# Correlation hole and screening length in the one-pole PRISM thread model

## Premises

I describe a homogeneous, isotropic polymer solution by one kind of site, the segment, with number density $\rho$ and statistical length $s$. The solvent is implicit. The chains are continuous Gaussian threads whose conformations I take to be independent of $\rho$.

Let $\omega(r)$ be the density of segments of the same chain at distance $r$ from a given segment, $g(r)=1+h(r)$ the pair distribution of segments on different chains, and $c(r)$ the direct correlation function. My transform is $\hat f(k)=\int d^3r\,e^{-i\mathbf k\cdot\mathbf r}f(r)$. With all sites treated as equivalent, the equation of the polymer reference interaction site model (PRISM) and the structure factor are

$$\hat h=\hat\omega\,\hat c\,(\hat\omega+\rho\hat h),\qquad \hat S=\hat\omega+\rho\hat h. \tag{1}$$

The thread closure shrinks the hard core to a point: I set $\hat c(k)=c_0$ and fix this constant by $g(0)=0$.

## The general statement

With $u=-\rho c_0$, equation (1) gives

$$\hat S=\frac{\hat\omega}{1+u\hat\omega},\qquad \rho\hat h=-\frac{u\hat\omega^2}{1+u\hat\omega}. \tag{2}$$

I admit any bounded, positive $\hat\omega$ with the Gaussian tail $12/(s^2k^2)$. Then $\hat h$ falls as $k^{-4}$, its inverse transform is finite at $r=0$, and $h(0)=-1$ becomes

$$\rho=\frac1{2\pi^2}\int_0^\infty dk\,k^2\,\frac{u\hat\omega^2}{1+u\hat\omega}. \tag{3}$$

A positive structure factor requires $1+u\hat\omega>0$, so (3) requires $u>0$. The fraction in the integrand has the derivative $\hat\omega^2/(1+u\hat\omega)^2$ with respect to $u$ and $u\hat\omega(2+u\hat\omega)/(1+u\hat\omega)^2$ with respect to $\hat\omega$, and both are positive. The right side of (3) vanishes at $u=0$ and grows without bound as $u\to\infty$, because $\int k^2\hat\omega\,dk$ diverges.

Two conclusions follow. At each density there is one root $u$. At a given density, an $\hat\omega$ that is larger at every $k$ has a smaller root.

## The smallest model: one pole

The simplest rational function of $k^2$ with the required tail has a single pole, and I can build it from Gaussian chains. Two points $t$ segments apart along a chain contribute $e^{-k^2s^2t/6}$ to $\hat\omega$. If $P(t)$ is the probability that the chain continues for at least $t$ segments in a given direction from a randomly chosen segment, the two directions add to

$$\hat\omega(k)=2\int_0^\infty dt\,P(t)\,e^{-k^2s^2t/6},\qquad P(t)=\frac{\int_t^\infty (n-t)\,p(n)\,dn}{\int_0^\infty n\,p(n)\,dn}, \tag{4}$$

where $p(n)$ is the number distribution of chain lengths. I choose $p(n)=(2/N)e^{-2n/N}$, whose segment-weighted mean length is $N$. Then $P(t)=e^{-2t/N}$ and

$$\hat\omega(k)=\frac{12}{s^2\,(k^2+\xi_c^{-2})},\qquad \xi_c^2=\frac{Ns^2}{12}=\frac{R_g^2}{2}. \tag{5}$$

Here $R_g^2=Ns^2/6$ is the segment-weighted mean of the squared radius of gyration, and $\hat\omega(0)=N$.

By (2), $1/\hat S=1/\hat\omega+u$, so the interaction shifts the pole and leaves its residue unchanged:

$$\hat S(k)=\frac{12}{s^2\,(k^2+\xi_\rho^{-2})},\qquad \frac1{\xi_\rho^2}=\frac1{\xi_c^2}+\frac{12u}{s^2}. \tag{6}$$

The inverse transform of $1/(k^2+\kappa^2)$ is $e^{-\kappa r}/(4\pi r)$. Applying it to $\rho\hat h=\hat S-\hat\omega$, I obtain

$$g(r)=1+\frac{3}{\pi\rho s^2\,r}\left(e^{-r/\xi_\rho}-e^{-r/\xi_c}\right). \tag{7}$$

As $r\to0$ the bracket divided by $r$ tends to $1/\xi_c-1/\xi_\rho$. The condition $g(0)=0$ is therefore linear in $1/\xi_\rho$:

$$\frac1{\xi_\rho}=\frac1{\xi_c}+a,\qquad a=\frac{\pi\rho s^2}{3}. \tag{8}$$

Putting (8) into (6) gives the closure constant,

$$u=\frac{s^2}{12}\left(a^2+\frac{2a}{\xi_c}\right),\qquad c_0=-\frac{\pi s^4}{18\,\xi_c}-\frac{\pi^2\rho s^6}{108}. \tag{9}$$

In terms of the reduced density $y=a\xi_c$, the screening length and the structure factor at zero wave number are

$$\xi_\rho=\frac{\xi_c}{1+y},\qquad \hat S(0)=12\left(\frac{\xi_\rho}{s}\right)^2=\frac{N}{(1+y)^2}. \tag{10}$$

I define the overlap density as $\rho^*=3N/(4\pi R_g^3)$ and call the solution semidilute for $\rho>\rho^*$. This makes $y=3\rho/(2\sqrt2\,\rho^*)$. For $N\to\infty$ at fixed $\rho$ and $s$ the chain length drops out:

$$\xi_\rho\to\frac{3}{\pi\rho s^2},\qquad \hat S(0)\to\frac{108}{\pi^2\rho^2s^6}. \tag{11}$$

## The hole and the screening

Using (8), I rewrite (7) as a uniform average of exponentials over an interval of length $a$:

$$h(r)=-\frac1a\int_{1/\xi_c}^{1/\xi_\rho}e^{-\kappa r}\,d\kappa .$$

Hence $g$ rises monotonically from 0 to 1, and this deficit of segments from other chains is the correlation hole. The radius $r_{1/2}$ at which $g=1/2$ lies between $\xi_\rho\ln2$ and $\xi_c\ln2$.

The inverse transforms of (5) and (6) are

$$\omega(r)=\frac{3\,e^{-r/\xi_c}}{\pi s^2r},\qquad \omega(r)+\rho h(r)=\omega(r)\,e^{-ar}.$$

At distance $r$ the hole thus cancels the fraction $1-e^{-ar}$ of the chain's own segment density. Both $\omega$ and $h$ decay at large $r$ with the length $\xi_c$, while their sum decays with the shorter length $\xi_\rho$, which is why I call $\xi_\rho$ the screening length.

The number of segments missing from the hole is

$$-\rho\int h\,d^3r=N-\hat S(0)=\eta N,\qquad \eta=1-\frac1{(1+y)^2}.$$

As $y\to\infty$, $\eta\to1$, and the hole displaces as many segments as the chain contains on average.

## Numbers

For a model of a semidilute polystyrene solution I take a segment to be one $\mathrm{C_8H_8}$ repeat unit of mass $m$ = 104 amu. I assume $s$ = 0.7 nm and $N$ = 10000, so the following numbers belong to the model. They give $R_g$ = 28.6 nm, $\xi_c$ = 20.2 nm and an overlap concentration $m\rho^*$ = 17.7 kg/m³. I evaluate (7) to (10) at three mass concentrations above overlap.

| $m\rho$ (kg/m³) | $y$ | $-c_0$ (nm³) | $\xi_\rho$ (nm) | $r_{1/2}$ (nm) | $\eta$ |
|---|---|---|---|---|---|
| 25 | 1.50 | 0.00363 | 8.08 | 8.18 | 0.840 |
| 50 | 3.00 | 0.00519 | 5.05 | 5.85 | 0.938 |
| 100 | 6.00 | 0.00830 | 2.89 | 3.76 | 0.980 |

Down the table the hole becomes narrower while the number of segments it displaces grows. At the highest concentration the long-chain limit (11) gives a screening length of 3.37 nm, against 2.89 nm at the assumed $N$.

Equation (7), with $\xi_\rho$ fixed by (8), gives the whole profile of the hole, which I plot for the three concentrations of the table at $s$ = 0.7 nm and $N$ = 10000. Each curve rises monotonically from $g(0)=0$, and its crossing of $g=1/2$ moves inward from 8.18 nm at 25 kg/m³ to 3.76 nm at 100 kg/m³. The tail becomes shallower as the concentration grows, but it decays with the same length $\xi_c$ = 20.2 nm in all three cases.

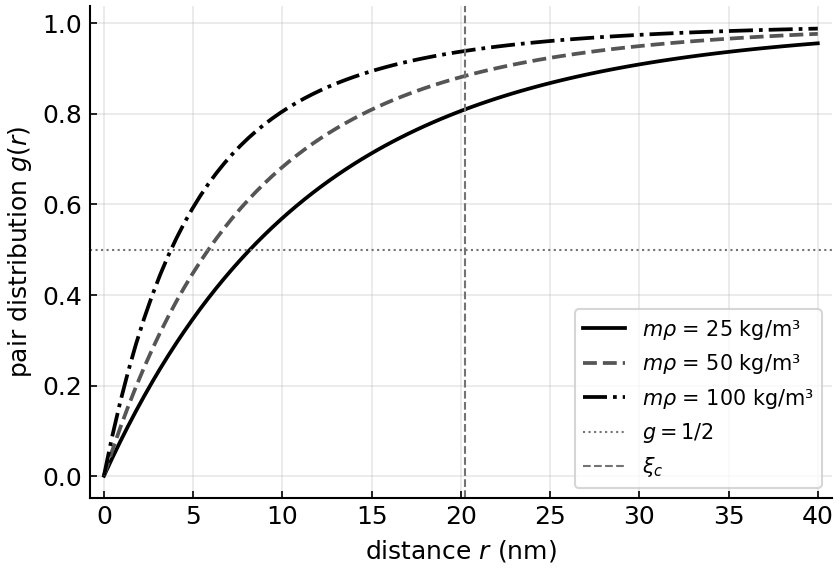

## Comparison with the general equation

To see how $\hat S(0)$ depends on the one-pole form, I apply (3) to chains that all have length $N$. Then $P(t)=1-t/N$ for $t<N$ and zero beyond, and (4) gives the Debye function

$$\hat\omega_D=\frac{2N\,(e^{-x}-1+x)}{x^2},\qquad x=k^2R_g^2 .$$

It lies between two one-pole functions with the same tail:

$$\frac{2N}{2+x}\le\hat\omega_D\le\frac{2N}{1+x}.$$

The right inequality reduces to $1-(1+x)e^{-x}\ge0$, which follows from $e^x\ge1+x$. The left one reduces to $x-2+(2+x)e^{-x}\ge0$; this expression vanishes at $x=0$ and has the non-negative derivative $1-(1+x)e^{-x}$.

The lower function is (5), and the upper one is (5) with $\xi_c$ replaced by $R_g=\sqrt2\,\xi_c$. Since a larger $\hat\omega$ has a smaller root, (9) brackets the root $u_D$ for the Debye function:

$$y^2+\sqrt2\,y\le Nu_D\le y^2+2y .$$

With $\hat S_D(0)=N/(1+Nu_D)$ from (2), this becomes

$$\frac{N}{(1+y)^2}\le\hat S_D(0)\le\frac{N}{1+\sqrt2\,y+y^2}. \tag{12}$$

For a numerical solution I put $q=k\xi_c$, $U=Nu_D$ and $f=\hat\omega_D/N$, so that $x=2q^2$ and (3) reads

$$y=\frac2\pi\int_0^\infty dq\,\frac{q^2\,Uf^2}{1+Uf}.$$

| $m\rho$ (kg/m³) | One pole, $\hat S(0)$ | Debye, $\hat S_D(0)$ | Upper bound in (12) | $\hat S_D(0)/\hat S(0)$ |
|---|---|---|---|---|
| 25 | 1600 | 1740 | 1860 | 1.09 |
| 50 | 624 | 670 | 701 | 1.07 |
| 100 | 204 | 214 | 220 | 1.05 |

The ratio of the upper to the lower bound in (12) is $\left[1-(2-\sqrt2)\,y/(1+y)^2\right]^{-1}$. It peaks at $y=1$ with the value $4/(2+\sqrt2)$ = 1.17 and tends to 1 as $y\to\infty$. For Gaussian threads under this closure, $\hat S(0)$ for chains of equal length therefore exceeds the one-pole value (10) by at most this peak factor at any density, and both have the long-chain limit $108/(\pi^2\rho^2s^6)$.